# Choosing a ribbon width

*On the table: a honeycomb ribbon with two zigzag edges, in a nearest-neighbour hopping model with $t=3$ eV. The task: keep the two edge levels within 1 meV of each other for every $k$ from 0.75 to 1.00 $\pi/a$, with as few rows as possible.*

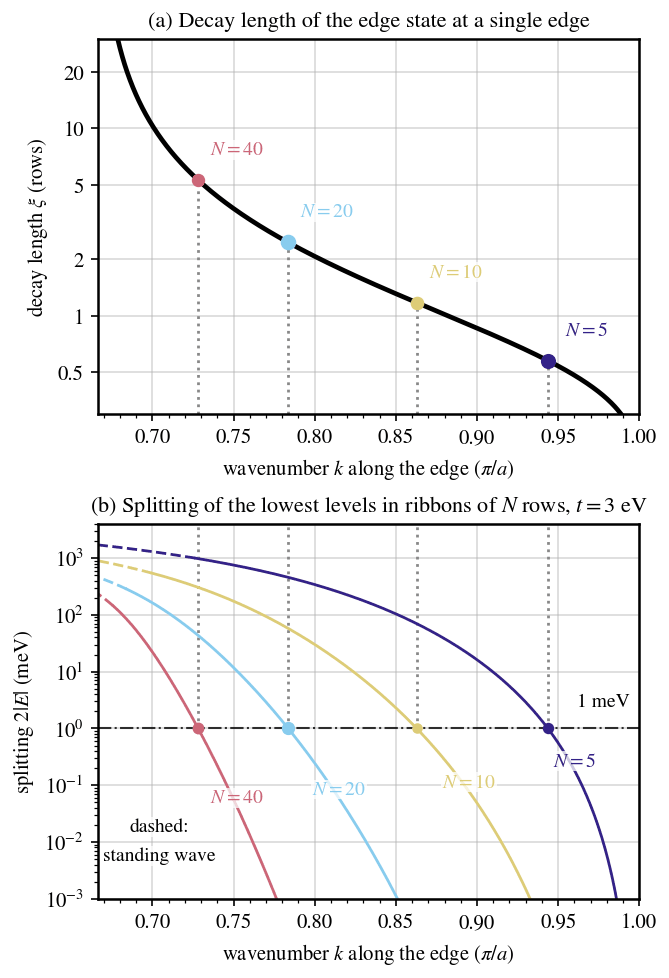

## The width

**Examiner:** Which $k$ decides?

**Student:** 0.75. Every curve in (b) falls to the right, so the left end of the range is the worst case.

**Examiner:** Your width?

**Student:** Twenty rows. In (a), that is more than five decay lengths $\xi$ at 0.75, so each edge state has died out before it reaches the other edge.

**Examiner:** Follow the light blue curve in (b) to the gridline at 0.75.

**Student:** It's still above the 1 meV line, at about 12 meV. So twenty rows fail. The tail is a small fraction, but it multiplies an energy scale of $2t=6$ eV.

**Examiner:** How many rows must you add?

**Student:** The splitting comes from one state's tail at the opposite edge, so it drops by a factor e for every $\xi$ rows added. I need a factor of 12, which takes $\xi\ln 12\approx 2.5\,\xi$. With $\xi$ read from (a) at 0.75, that's a little over nine rows. I add ten and build thirty.

## The price of a wider range

**Examiner:** Now start the range at 0.70. Would forty rows do?

**Student:** No. The salmon curve is near 20 meV there, and $\xi$ has risen to about 10 rows. I need $10\times\ln 20\approx 30$ more, so roughly seventy in total. Extending the range by 0.05 more than doubles the width.

**Examiner:** Which panel warns you of that?

**Student:** Panel (a): the curve turns steeply upward towards its left end. I'd fix the lowest $k$ I really need before choosing the width.

**Examiner:** And what does your width not control?

**Student:** Interactions between electrons. The model omits them, and they can split the edge levels even in a wide ribbon.